# Saturation current of an n-channel IGBT from the gain of its wide-base transistor

An n-channel IGBT contains a MOS channel and a pnp transistor. The channel delivers electrons to the n-type drift layer, which is the base of the pnp transistor. The p⁺ layer at the anode is its emitter, and the p-body at the cathode is its collector. The total current follows from the channel current and the common-base gain $\alpha$. This gain depends on the neutral base width and on the injection level.

## Premises and conventions

The $x$ axis points from anode to cathode. The neutral base occupies $0<x<W_n$, with the emitter junction at $x=0$ and the edge of the collector depletion layer at $x=W_n$. Current densities are positive along $+x$, and $q>0$ is the elementary charge.

1. The device is in steady state, one-dimensional and isothermal, with active area $A$.
2. The channel is pinched off and delivers a fixed electron current $I_\text{ch}$. No other electrons enter from the cathode side, so the parasitic thyristor is off.
3. The injection efficiency is one: $J_n(0)=0$.
4. The depletion layer neither generates nor recombines carriers, and there is no avalanche multiplication.
5. The base is quasi-neutral, $n=p+N_D$, with uniform doping $N_D$. The equilibrium hole density is neglected, and holes recombine at the rate $p/\tau$, where $\tau$ is the lifetime at the injection level considered.
6. The collector junction sweeps holes out: $p(W_n)=0$.
7. Mobilities are constant and obey the Einstein relation $D_{n,p}=\mu_{n,p}k_BT/q$. Their ratio is $b=\mu_n/\mu_p$.

## Step 1: current balance

The total current density $J=J_n+J_p$ is the same at every $x$. Define the gain as the fraction of the emitter current that arrives at the collector as holes,

$$\alpha=\frac{J_p(W_n)}{J}.$$

By premises 2 and 4, the electron current at $x=W_n$ is the channel current. Hence $I_\text{ch}=A\,[J-J_p(W_n)]=(1-\alpha)AJ$, and the device current $I_\text{sat}=AJ$ is

$$I_\text{sat}=\frac{I_\text{ch}}{1-\alpha}.$$

## Step 2: hole current at low and high injection

The drift-diffusion equations are

$$J_p=q\mu_p pE-qD_p\frac{dp}{dx},\qquad J_n=q\mu_n nE+qD_n\frac{dn}{dx},$$

and quasi-neutrality with uniform doping gives $dn/dx=dp/dx$.

**Low injection, $p\ll N_D$.** Setting $n=N_D$ in the electron equation gives the field, and with it the hole drift current

$$q\mu_p pE=\frac{p}{N_D}\left(\frac{J_n}{b}-qD_p\frac{dp}{dx}\right).$$

Both terms carry the factor $p/N_D$ and vanish relative to $J$ as $p/N_D\to0$. What remains is $J_p=-qD_p\,dp/dx$.

**High injection, $p\gg N_D$.** Now $n=p$. Adding the two currents and solving for the field gives

$$qpE=\frac{J-q(D_n-D_p)\,dp/dx}{\mu_n+\mu_p}.$$

Insert this into $J_p$. The coefficient of $-q\,dp/dx$ becomes

$$D_p+\frac{D_n-D_p}{1+b}=D_p\,\frac{(1+b)+(b-1)}{1+b}=\frac{2b}{1+b}D_p\equiv D_a,$$

where $D_n=bD_p$ was used. Therefore

$$J_p=\frac{J}{1+b}-qD_a\frac{dp}{dx}.$$

The first term is the hole drift current that would flow without a density gradient. The gradient part of the drift is contained in $D_a$.

Both cases have the form

$$J_p=\theta J-qD\frac{dp}{dx},$$

with these coefficients:

| Injection level | $\theta$ | $D$ |
|---|---|---|
| low | $0$ | $D_p$ |
| high | $1/(1+b)$ | $D_a$ |

## Step 3: hole profile

Hole continuity reads $dJ_p/dx=-qp/\tau$. Since $\theta J$ is constant, it becomes

$$\frac{d^2p}{dx^2}=\frac{p}{L^2},\qquad L=\sqrt{D\tau}.$$

The solution that vanishes at $W_n$ is $p=C\sinh[(W_n-x)/L]$. Unit injection efficiency means $J_p(0)=J$, so

$$-qD\left.\frac{dp}{dx}\right|_0=\frac{qDC}{L}\cosh\frac{W_n}{L}=(1-\theta)J.$$

This fixes $C$:

$$p(x)=\frac{(1-\theta)JL}{qD}\,\frac{\sinh[(W_n-x)/L]}{\cosh(W_n/L)}.$$

## Step 4: gain and saturation current

At the collector edge the gradient term is

$$-qD\left.\frac{dp}{dx}\right|_{W_n}=\frac{qDC}{L}=\frac{(1-\theta)J}{\cosh(W_n/L)}.$$

Adding the term $\theta J$ and dividing by $J$ gives

$$\alpha=\theta+\frac{1-\theta}{\cosh(W_n/L)}.$$

At low injection this is $\alpha=1/\cosh(W_n/L_p)$ with $L_p=\sqrt{D_p\tau}$, so

$$I_\text{sat}=\frac{I_\text{ch}}{1-1/\cosh(W_n/L_p)}\qquad(p\ll N_D).$$

At high injection $1-\theta=b/(1+b)$ and $L_a=\sqrt{D_a\tau}$, so

$$\boxed{I_\text{sat}=\left(1+\frac1b\right)\frac{I_\text{ch}}{1-1/\cosh(W_n/L_a)}}\qquad(p\gg N_D).$$

For $W_n\gg L_a$ the high-injection current tends to $(1+1/b)I_\text{ch}$. It stays above $I_\text{ch}$ because the term $\theta J$ remains in the hole current at the collector edge.

## Step 5: neutral width

Let the depletion layer lie entirely in the drift layer, with space charge $qN_D$ and permittivity $\varepsilon$. The field rises linearly from zero at the neutral edge. At a distance $y$ from that edge its magnitude is $qN_Dy/\varepsilon$. Integration over the depletion width $W_D$ gives the voltage across the layer, $V_D=qN_DW_D^2/(2\varepsilon)$. For a drift layer of thickness $W_B$,

$$W_n=W_B-\sqrt{\frac{2\varepsilon V_D}{qN_D}}.$$

A larger $V_D$ shortens the neutral base and raises $1/\cosh(W_n/L)$. The current $I_\text{sat}$ therefore grows with voltage even though $I_\text{ch}$ is fixed.

## Numerical illustration: a 4H-SiC model device

Consider a model n-channel 4H-SiC IGBT rated at 15000 V, with a high-injection lifetime of 2 × 10⁻⁶ s at 300 K. Its channel delivers 2 A over an active area of 0.4 cm², and the depletion layer carries 10000 V. The material and layer parameters are assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity | 9.7 |
| electron mobility | 900 cm²/(V s) |
| hole mobility | 100 cm²/(V s) |
| drift-layer doping | 3 × 10¹⁴ cm⁻³ |
| drift-layer thickness | 250 μm |

At the rated voltage the depletion width would be 232 μm, which is less than the layer thickness, so the depletion layer does not reach the emitter.

**Widths.** At the operating voltage $W_D$ is 189 μm, which leaves a neutral base $W_n$ of 61.0 μm.

**Diffusion length.** The mobility ratio is $b=$ 9. The ambipolar diffusion coefficient $D_a$ is 4.65 cm²/s, and $L_a$ is 30.5 μm. The ratio $W_n/L_a$ is 2.00.

**Gain and current.** The high-injection formula gives $\alpha=$ 0.340 and a current multiplication $1/(1-\alpha)$ of 1.51. The saturation current is

$I_\text{sat}=$ **3.03 A**, or 7.57 A/cm².

The depletion-layer voltage $V_D$ is varied in the plot of the high-injection $I_\text{sat}$, with the channel current fixed at 2 A, the lifetime at 2 × 10⁻⁶ s and the layer parameters as in the table. At the lower voltages the current lies close to the wide-base limit $(1+1/b)I_\text{ch}$ of 2.22 A. It rises ever more steeply as the depletion layer shortens the neutral base.

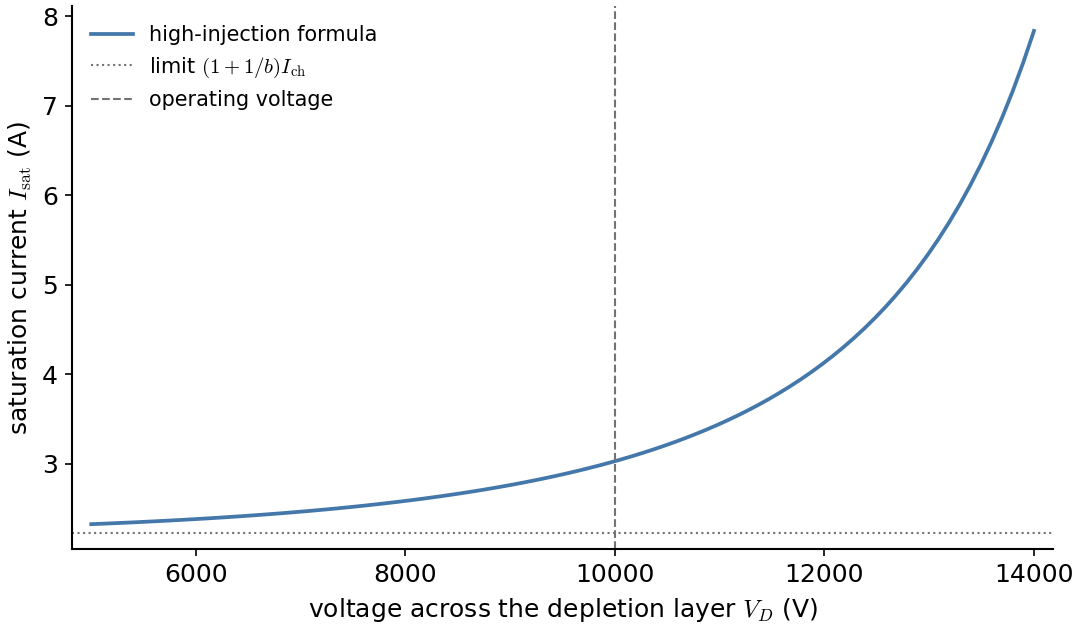

**Check of the injection level.** The profile of Step 3 gives $p(0)=$ 2.69 × 10¹⁶ cm⁻³, which is 89.6 times the doping. The density falls below $N_D$ within a distance $d$ of the collector edge, where

$$\sinh\frac{d}{L_a}=\frac{N_D}{p(0)}\sinh\frac{W_n}{L_a}.$$

This strip is 1.23 μm wide, or 2.02 % of the neutral base. The calculation applies the high-injection equations there too.

**Check of the space charge.** Assume that both carriers cross the depletion layer at a drift speed $v$ of 10⁷ cm/s. Then $J=qv(p+n)$, and the net mobile charge density obeys $q|p-n|\le J/v$. This bound is 1.58 % of $qN_D$, the space charge used for $W_D$.

The current found is that of the model device with these assumed parameters.